\section*{Premises and definitions}

I compare two free energies of a quantum solute in a classical solvent (a QM/MM model). In the first, the solute's electrons adjust to each solvent configuration. In the second, one wave function serves for all configurations. I work in SI units, write $k$ for Boltzmann's constant and $\beta=1/kT$, and take every wave function to be normalised. I start from four premises.

\begin{itemize}
\item[(P1)] The solute nuclei are fixed, so the solute neither moves nor rotates. The isolated solute has the electronic Hamiltonian $\hat H_0$, whose lowest eigenvalue is my zero of energy.
\item[(P2)] The solvent has classical coordinates $q$, is in a canonical ensemble at temperature $T$, and has no electronic polarisation of its own. Its potential energy $U(q)$ includes the short-range repulsion from the solute and does not depend on the solute's wave function.
\item[(P3)] The electrostatic coupling is a Hermitian operator $\hat V(q)$ on the solute's electronic states. For every $q$ the operator $\hat H(q)=\hat H_0+\hat V(q)$ has a ground state, of energy $E(q)$. Excited electronic states are not thermally populated.
\item[(P4)] The configuration integrals below converge, and the minimum over wave functions is attained.
\end{itemize}

My reference state is the solvent with $\hat V$ switched off, in which averages are
\begin{equation}
\langle X\rangle_0=\frac{\int dq\,X(q)\,e^{-\beta U(q)}}{\int dq\,e^{-\beta U(q)}} .
\end{equation}
The integral over the solvent momenta is the same with and without the coupling and cancels from every ratio. Any function $W(q)$ added to $U(q)$ then defines a free energy, measured from the reference, and an ensemble:
\begin{equation}\label{eq:AW}
A_W=-kT\ln\langle e^{-\beta W}\rangle_0 ,\qquad
\langle X\rangle_W=\frac{\langle X e^{-\beta W}\rangle_0}{\langle e^{-\beta W}\rangle_0}.
\end{equation}
The choice $W=E$ lets the electrons follow the solvent. It gives the adiabatic free energy, which is the free energy of the system defined by (P1)--(P3):
\begin{equation}\label{eq:Aad}
A_{\mathrm{ad}}=-kT\ln\langle e^{-\beta E(q)}\rangle_0 .
\end{equation}
If I instead hold one wave function $\psi$ fixed for all $q$, the added energy is $E_\psi(q)=\langle\psi|\hat H(q)|\psi\rangle$. The mean-field free energy is the lowest value obtainable in this way:
\begin{equation}\label{eq:AMF}
A[\psi]=-kT\ln\langle e^{-\beta E_\psi(q)}\rangle_0 ,\qquad
A_{\mathrm{MF}}=\min_\psi A[\psi]=A[\psi_0].
\end{equation}
I write $\langle\cdot\rangle_{\mathrm{ad}}$, $\langle\cdot\rangle_\psi$ and $\langle\cdot\rangle_{\mathrm{MF}}$ for the averages with $W=E$, $E_\psi$ and $E_{\psi_0}$.

Two relations between ensembles carry the argument. For two functions $W$ and $W'$, I factor $e^{-\beta W'}=e^{-\beta W}e^{-\beta(W'-W)}$, average over the reference, divide by $\langle e^{-\beta W}\rangle_0$ and take the logarithm. By \eqref{eq:AW} this gives
\begin{equation}\label{eq:fep}
A_{W'}-A_W=-kT\ln\langle e^{-\beta(W'-W)}\rangle_W .
\end{equation}
The exponential is convex, so Jensen's inequality gives $\langle e^Y\rangle\ge e^{\langle Y\rangle}$ for any real $Y$ with a finite mean. Applied to \eqref{eq:fep}, it yields the Gibbs--Bogoliubov inequality
\begin{equation}\label{eq:GB}
A_{W'}-A_W\le\langle W'-W\rangle_W .
\end{equation}

\section*{The best single wave function}

I first find the equation that $\psi_0$ obeys. For any $\psi$ I define the Hamiltonian in the averaged potential,
\begin{equation}
\bar H_\psi=\hat H_0+\langle\hat V\rangle_\psi .
\end{equation}
A second wave function $\phi$ does not depend on $q$, so the solvent average passes inside its expectation value: $\langle E_\phi\rangle_\psi=\langle\phi|\bar H_\psi|\phi\rangle$. With $W=E_\psi$ and $W'=E_\phi$, inequality \eqref{eq:GB} becomes
\begin{equation}\label{eq:descent}
A[\phi]-A[\psi]\le\langle\phi|\bar H_\psi|\phi\rangle-\langle\psi|\bar H_\psi|\psi\rangle .
\end{equation}
Now I put $\psi=\psi_0$ and abbreviate $\bar H=\bar H_{\psi_0}$. The left side is non-negative for every $\phi$, because $\psi_0$ minimises $A[\psi]$. The right side is therefore non-negative too, which says that $\psi_0$ minimises the expectation value of $\bar H$. By the Rayleigh--Ritz principle it is a ground state of that operator:
\begin{equation}\label{eq:scf}
\bigl(\hat H_0+\langle\hat V\rangle_{\mathrm{MF}}\bigr)\psi_0=\bar E_0\,\psi_0 .
\end{equation}
This is a self-consistency condition, since the ensemble that averages $\hat V$ is itself generated by $\psi_0$. Inequality \eqref{eq:descent} also shows that replacing any $\psi$ by the ground state of $\bar H_\psi$ cannot raise $A[\psi]$, because the right side is then zero or negative.

\section*{The upper bound}

For each solvent configuration I define the energy lost by freezing the wave function,
\begin{equation}\label{eq:Delta}
\Delta(q)=E_{\psi_0}(q)-E(q)\ge0 .
\end{equation}
The sign follows from the Rayleigh--Ritz principle applied to $\hat H(q)$, for which $\psi_0$ is a trial function. I call the error of the mean-field free energy $D=A_{\mathrm{MF}}-A_{\mathrm{ad}}$. Equation \eqref{eq:fep} with $W=E_{\psi_0}$ and $W'=E$ has $W'-W=-\Delta$, so
\begin{equation}\label{eq:D}
D=kT\ln\langle e^{\beta\Delta}\rangle_{\mathrm{MF}} .
\end{equation}
Since $e^{\beta\Delta}\ge1$ at every $q$, the average is at least one and its logarithm is non-negative. Hence
\begin{equation}\label{eq:bound}
A_{\mathrm{MF}}\ge A_{\mathrm{ad}} .
\end{equation}
Equality requires $\Delta=0$ except on a set of zero probability, that is, $\psi_0$ must be a ground state of $\hat H(q)$ for almost every configuration. Because $A[\psi]\ge A_{\mathrm{MF}}$, any other fixed wave function gives an upper bound as well, whether or not it is self-consistent.

I can also enclose the error from both sides. Inequality \eqref{eq:GB} with $W=E_{\psi_0}$ and $W'=E$ reads $-D\le-\langle\Delta\rangle_{\mathrm{MF}}$. With the two functions exchanged it reads $D\le\langle\Delta\rangle_{\mathrm{ad}}$. Together,
\begin{equation}\label{eq:bracket}
0\le\langle\Delta\rangle_{\mathrm{MF}}\le D\le\langle\Delta\rangle_{\mathrm{ad}} .
\end{equation}
Results \eqref{eq:scf}--\eqref{eq:bracket} rest on (P1)--(P4), with no expansion in the coupling.

\section*{The leading fluctuation error}

To evaluate $\Delta$ I expand about the averaged Hamiltonian, of which $\psi_0$ is an eigenfunction:
\begin{equation}
\hat H(q)=\bar H+\delta\hat V(q),\qquad
\delta\hat V(q)=\hat V(q)-\langle\hat V\rangle_{\mathrm{MF}} .
\end{equation}
The expansion needs one more premise.

\begin{itemize}
\item[(P5)] The ground state of $\bar H$ is non-degenerate and separated from the rest of the spectrum by a gap. The perturbation expansion in $\delta\hat V$, including its remainder, may be averaged term by term.
\end{itemize}

I count orders by replacing $\delta\hat V$ with $\lambda\,\delta\hat V$ while keeping $\bar H$ and the mean-field ensemble fixed; the physical value is $\lambda=1$. Let $|n\rangle$ and $\bar E_n$ be the eigenstates and eigenvalues of $\bar H$, with $|0\rangle=\psi_0$, and let sums over $n$ include any continuum. Rayleigh--Schr\"odinger perturbation theory gives the ground-state energy
\begin{equation}\label{eq:RS}
E_\lambda(q)=\bar E_0+\lambda\langle0|\delta\hat V|0\rangle-\lambda^2\Delta_2(q)+O(\lambda^3),
\end{equation}
where
\begin{equation}\label{eq:Delta2}
\Delta_2(q)=\sum_{n\ne0}\frac{|\langle n|\delta\hat V(q)|0\rangle|^2}{\bar E_n-\bar E_0}.
\end{equation}
The first two terms of \eqref{eq:RS} are the expectation value of $\bar H+\lambda\,\delta\hat V$ in $\psi_0$. They are already contained in the frozen energy and cancel in \eqref{eq:Delta}, configuration by configuration. What remains is $\Delta=\lambda^2\Delta_2+O(\lambda^3)$. Inserting this in \eqref{eq:D} and expanding first the exponential and then the logarithm, I obtain
\begin{equation}
D=kT\ln\bigl[1+\beta\lambda^2\langle\Delta_2\rangle_{\mathrm{MF}}+O(\lambda^3)\bigr]
=\lambda^2\langle\Delta_2\rangle_{\mathrm{MF}}+O(\lambda^3).
\end{equation}
The leading error is thus $D_2=\langle\Delta_2\rangle_{\mathrm{MF}}$. To express it through a polarisability I specify the coupling.

\begin{itemize}
\item[(P6)] The solute couples through its dipole operator, $\hat V(q)=-\hat{\boldsymbol\mu}\cdot\mathbf F(q)$, where $\mathbf F(q)$ is the electric field of the solvent at the solute's centre.
\end{itemize}

Then $\delta\hat V=-\hat{\boldsymbol\mu}\cdot\delta\mathbf F$, with $\delta\mathbf F=\mathbf F-\bar{\mathbf F}$ and $\bar{\mathbf F}=\langle\mathbf F\rangle_{\mathrm{MF}}$. Each numerator in \eqref{eq:Delta2} becomes $\sum_{ij}\delta F_i\,\delta F_j\langle0|\hat\mu_i|n\rangle\langle n|\hat\mu_j|0\rangle$. The imaginary part of the product of matrix elements is antisymmetric in the Cartesian indices $i,j$ and drops out against the symmetric factor $\delta F_i\,\delta F_j$. Therefore
\begin{equation}\label{eq:alpha}
\Delta_2=\frac12\sum_{ij}\alpha_{ij}\,\delta F_i\,\delta F_j ,\qquad
\alpha_{ij}=2\,\mathrm{Re}\sum_{n\ne0}\frac{\langle0|\hat\mu_i|n\rangle\langle n|\hat\mu_j|0\rangle}{\bar E_n-\bar E_0}.
\end{equation}
By \eqref{eq:RS}, $\alpha_{ij}=-\partial^2E/\partial F_i\,\partial F_j$ at $\mathbf F=\bar{\mathbf F}$, so this tensor is the static polarisability of the solute in the averaged field. It does not depend on $q$ and comes out of the solvent average:
\begin{equation}\label{eq:D2}
D_2=\frac12\sum_{ij}\alpha_{ij}\langle\delta F_i\,\delta F_j\rangle_{\mathrm{MF}}
=\frac12\,\mathrm{Tr}\bigl[\boldsymbol\alpha\,\langle\delta\mathbf F\,\delta\mathbf F^{\mathsf T}\rangle_{\mathrm{MF}}\bigr].
\end{equation}
Every term of \eqref{eq:Delta2} is non-negative, so $D_2\ge0$, in agreement with \eqref{eq:bound}. At this order the mean field omits the induction energy of the dipole $\boldsymbol\alpha\,\delta\mathbf F$ that the field fluctuation induces. Both factors in \eqref{eq:D2} are properties of the mean-field solution.

\section*{A polarisable dipole in a Gaussian bath}

I now take a solute and a solvent for which both free energies follow in closed form. I keep the dipole coupling (P6) and add two premises.

\begin{itemize}
\item[(P7)] The solute has a permanent dipole $\boldsymbol\mu$ and an isotropic quantum oscillator of charge $z$, mass $m$, angular frequency $\omega$ and displacement $\hat{\boldsymbol\xi}$, so that $\hat{\boldsymbol\mu}=\boldsymbol\mu+z\hat{\boldsymbol\xi}$.
\item[(P8)] In the reference ensemble the field has an isotropic Gaussian distribution of zero mean, proportional to $\exp(-\beta F^2/2f)$ with $f>0$. Thus $\langle F_iF_j\rangle_0=kTf\,\delta_{ij}$.
\end{itemize}

With the momentum $\hat{\mathbf P}$ and the energy zero of (P1), the solute Hamiltonian is $\hat H_0=\hat P^2/2m+m\omega^2\hat\xi^2/2-3\hbar\omega/2$. Completing the square in the displacement gives
\begin{equation}
\hat H_0-\hat{\boldsymbol\mu}\cdot\mathbf F
=\frac{\hat P^2}{2m}+\frac{m\omega^2}{2}\Bigl|\hat{\boldsymbol\xi}-\frac{z\mathbf F}{m\omega^2}\Bigr|^2-\frac{3\hbar\omega}{2}
-\boldsymbol\mu\cdot\mathbf F-\frac{z^2F^2}{2m\omega^2}.
\end{equation}
The first three terms describe a displaced oscillator whose lowest eigenvalue is zero. The ground-state energy is therefore
\begin{equation}\label{eq:EF}
E(\mathbf F)=-\boldsymbol\mu\cdot\mathbf F-\tfrac12\alpha F^2 ,\qquad \alpha=\frac{z^2}{m\omega^2},
\end{equation}
and the ground-state dipole is $\boldsymbol\mu+\alpha\mathbf F$. The polarisability tensor is $\alpha\,\delta_{ij}$ at every field.

All the energies now depend on $q$ through $\mathbf F$, so each solvent average is an integral over the three field components. For a constant vector $\mathbf b$ and a constant $\gamma$ with $\gamma f<1$, I complete the square again:
\begin{equation}\label{eq:square}
\frac{F^2}{2f}-\mathbf b\cdot\mathbf F-\frac{\gamma F^2}{2}
=\frac{1-\gamma f}{2f}\Bigl|\mathbf F-\frac{f\,\mathbf b}{1-\gamma f}\Bigr|^2-\frac{fb^2}{2(1-\gamma f)} .
\end{equation}
The ensemble with $W=-\mathbf b\cdot\mathbf F-\gamma F^2/2$ is thus Gaussian, with mean $f\mathbf b/(1-\gamma f)$ and variance $kTf/(1-\gamma f)$ per component. Each component contributes to $\langle e^{-\beta W}\rangle_0$ the ratio of the new width to the reference width, which is $(1-\gamma f)^{-1/2}$. Including the constant term of \eqref{eq:square}, I have
\begin{equation}\label{eq:gauss}
\bigl\langle e^{\beta(\mathbf b\cdot\mathbf F+\gamma F^2/2)}\bigr\rangle_0
=(1-\gamma f)^{-3/2}\exp\Bigl[\frac{\beta fb^2}{2(1-\gamma f)}\Bigr].
\end{equation}
For a rigid dipole $\mathbf p$, that is $\mathbf b=\mathbf p$ and $\gamma=0$, the mean field is $f\mathbf p$. The constant $f$ that fixes the fluctuations in (P8) is therefore also the reaction-field factor.

\paragraph{Adiabatic free energy.}
Energy \eqref{eq:EF} corresponds to $\mathbf b=\boldsymbol\mu$ and $\gamma=\alpha$. I write $x=\alpha f$. For $x\ge1$ the quadratic term on the left of \eqref{eq:square} no longer confines the field and the integral diverges, so (P4) requires $x<1$. Equations \eqref{eq:Aad} and \eqref{eq:gauss} then give
\begin{equation}\label{eq:Amodel}
A_{\mathrm{ad}}=-\frac{f\mu^2}{2(1-\alpha f)}+\frac{3kT}{2}\ln(1-\alpha f).
\end{equation}

\paragraph{Mean-field free energy.}
A fixed wave function has a fixed dipole $\mathbf p=\langle\psi|\hat{\boldsymbol\mu}|\psi\rangle$, and $E_\psi=\langle\psi|\hat H_0|\psi\rangle-\mathbf p\cdot\mathbf F$. Equation \eqref{eq:gauss} with $\mathbf b=\mathbf p$ and $\gamma=0$ turns \eqref{eq:AMF} into
\begin{equation}
A[\psi]=\langle\psi|\hat H_0|\psi\rangle-\tfrac12fp^2 .
\end{equation}
I minimise in two stages, first at fixed $\mathbf p$. For any auxiliary field $\mathbf G$, the Rayleigh--Ritz principle and \eqref{eq:EF} give
\begin{equation}
\langle\psi|\hat H_0|\psi\rangle\ge(\mathbf p-\boldsymbol\mu)\cdot\mathbf G-\tfrac12\alpha G^2 .
\end{equation}
The right side is largest at $\mathbf G=(\mathbf p-\boldsymbol\mu)/\alpha$, where it equals $|\mathbf p-\boldsymbol\mu|^2/2\alpha$. The ground state in this field has the dipole $\mathbf p$ and attains the equality. It remains to minimise
\begin{equation}\label{eq:Ap}
A(\mathbf p)=\frac{|\mathbf p-\boldsymbol\mu|^2}{2\alpha}-\frac{fp^2}{2}.
\end{equation}
Its curvature $1/\alpha-f$ is positive for $x<1$, so the stationary point, where $(\mathbf p-\boldsymbol\mu)/\alpha=f\mathbf p$, is the minimum:
\begin{equation}\label{eq:pstar}
\mathbf p_*=\frac{\boldsymbol\mu}{1-x},\qquad \bar{\mathbf F}=f\mathbf p_* .
\end{equation}
At this point $\mathbf G=\bar{\mathbf F}$, so $\psi_0$ is the ground state in the averaged field, as \eqref{eq:scf} demands. Substituting $\mathbf p_*-\boldsymbol\mu=x\boldsymbol\mu/(1-x)$ in \eqref{eq:Ap} and using $x^2/\alpha=xf$, I find
\begin{equation}\label{eq:AMFmodel}
A_{\mathrm{MF}}=\frac{xf\mu^2-f\mu^2}{2(1-x)^2}=-\frac{f\mu^2}{2(1-\alpha f)} .
\end{equation}
The mean-field result is the first term of \eqref{eq:Amodel}. The error is the negative of the second:
\begin{equation}\label{eq:Dmodel}
D=-\frac{3kT}{2}\ln(1-x)=\frac{3kT}{2}\sum_{n=1}^{\infty}\frac{x^n}{n}>0 .
\end{equation}

\paragraph{Comparison with the general results.}
With $\mathbf p_*=\boldsymbol\mu+\alpha\bar{\mathbf F}$, the frozen energy is $E_{\psi_0}=\alpha\bar F^2/2-(\boldsymbol\mu+\alpha\bar{\mathbf F})\cdot\mathbf F$. Subtracting \eqref{eq:EF} leaves $\Delta=\alpha|\delta\mathbf F|^2/2$, so in this model $\Delta=\Delta_2$. By \eqref{eq:square} the two ensembles have the same mean field $f\boldsymbol\mu/(1-x)$, and hence the same mean dipole $\mathbf p_*$. Their variances per component differ:
\begin{equation}\label{eq:var}
\sigma_{\mathrm{MF}}^2=kTf,\qquad \sigma_{\mathrm{ad}}^2=\frac{kTf}{1-x}.
\end{equation}
The trace formula \eqref{eq:D2} gives $D_2=3\alpha\sigma_{\mathrm{MF}}^2/2=3kTx/2$, which is the first term of the series \eqref{eq:Dmodel}. The enclosure \eqref{eq:bracket} becomes
\begin{equation}\label{eq:bracketmodel}
D_2=\frac{3kT}{2}\,x\;\le\;D\;\le\;\frac{3kT}{2}\,\frac{x}{1-x}.
\end{equation}
The right inequality says $D_2\ge(1-x)D$, so the leading term misses at most the fraction $x$ of the error.

The error \eqref{eq:Dmodel} does not contain $\mu$. It cancels from the free-energy difference between two solutes that have the same $\alpha f$, and it persists for a solute with no permanent dipole, for which $A_{\mathrm{MF}}=0$. If $\mu$, $\alpha$ and $f$ are independent of temperature, $D$ is proportional to $T$. The adiabatic entropy $-\partial A_{\mathrm{ad}}/\partial T$ then exceeds the mean-field entropy by $D/T$, and the two internal energies are equal.

\section*{The reaction-field factor of a spherical cavity}

A last premise fixes $f$.

\begin{itemize}
\item[(P9)] The mean response of the bath is that of a dielectric continuum of static relative permittivity $\varepsilon$ outside a sphere of radius $a$. The sphere is empty apart from a point dipole $\mathbf p$ at its centre.
\end{itemize}

With $\theta$ measured from $\mathbf p$ and $\varepsilon_0$ the vacuum permittivity, the solutions of Laplace's equation that have the dipole singularity at the centre and vanish at infinity are
\begin{equation}
\Phi_{\mathrm{in}}=\frac{p\cos\theta}{4\pi\varepsilon_0r^2}-fp\,r\cos\theta ,\qquad
\Phi_{\mathrm{out}}=\frac{B\cos\theta}{4\pi\varepsilon_0r^2}.
\end{equation}
The second term of $\Phi_{\mathrm{in}}$ is the potential of the uniform reaction field $f\mathbf p$. Continuity of the potential and of the radial electric displacement at $r=a$ requires
\begin{equation}
p\,(1-4\pi\varepsilon_0a^3f)=B,\qquad p\,(2+4\pi\varepsilon_0a^3f)=2\varepsilon B .
\end{equation}
Eliminating $B$ gives
\begin{equation}\label{eq:f}
f=\frac{1}{4\pi\varepsilon_0a^3}\,\frac{2(\varepsilon-1)}{2\varepsilon+1}.
\end{equation}
By (P2) the whole of this response is carried by classical coordinates, so the whole of $f$ enters the variances \eqref{eq:var}.

\section*{Numerical illustration: a model of water in water}

I model a water molecule in water at $T=300$~K with four assumed parameters: a polarisability volume $\alpha/4\pi\varepsilon_0=1.45$~\AA$^3$, a cavity radius $a=0.19$~nm, a permanent dipole $\mu=1.8$~debye and a relative permittivity $\varepsilon=80$. The numbers that follow are results of this model. Equation \eqref{eq:f} gives
\begin{equation}
x=\frac{\alpha}{4\pi\varepsilon_0a^3}\,\frac{2(\varepsilon-1)}{2\varepsilon+1}=0.207,
\end{equation}
which satisfies $x<1$. By \eqref{eq:pstar} the mean dipole is 2.27 debye and the mean reaction field is 9.74 V/nm. By \eqref{eq:var} each field component fluctuates with a standard deviation of 2.31 V/nm in the mean-field ensemble and 2.59 V/nm in the adiabatic one.

Per mole of solute, \eqref{eq:AMFmodel} and \eqref{eq:Amodel} give
\begin{equation}
A_{\mathrm{MF}}=-17.61\ \mathrm{kJ/mol},\qquad
A_{\mathrm{ad}}=-18.48\ \mathrm{kJ/mol}.
\end{equation}
The error \eqref{eq:Dmodel} and its two bounds \eqref{eq:bracketmodel} are
\begin{equation}
D_2=0.776\ \mathrm{kJ/mol}\;\le\;
D=0.870\ \mathrm{kJ/mol}\;\le\;
0.979\ \mathrm{kJ/mol}.
\end{equation}
In this model the single wave function places the free energy too high by $0.349\,kT$, or 4.7\% of $|A_{\mathrm{ad}}|$, and the fluctuation term \eqref{eq:D2} accounts for 89\% of that error.

The two bounds enclose the error tightly at small $x$ and move away from it as $x$ grows, the upper one faster than the lower. The curves are the error \eqref{eq:Dmodel} and its bounds \eqref{eq:bracketmodel} in units of $kT$, in which they depend on $x=\alpha f$ alone. The vertical line marks my model of water, $x=0.207$, where $D$ has only begun to bend away from the straight line of the fluctuation term $D_2$.

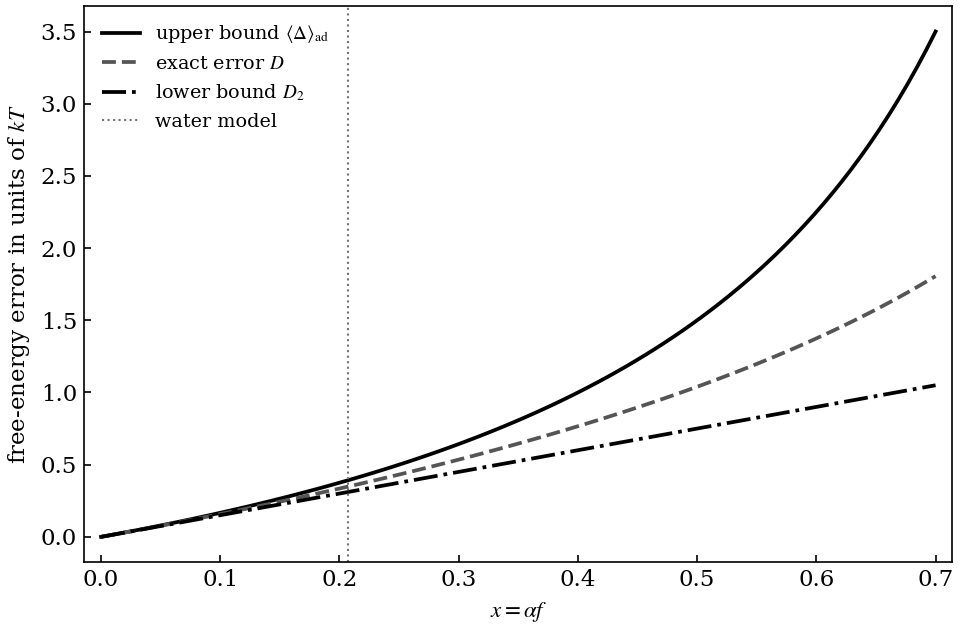

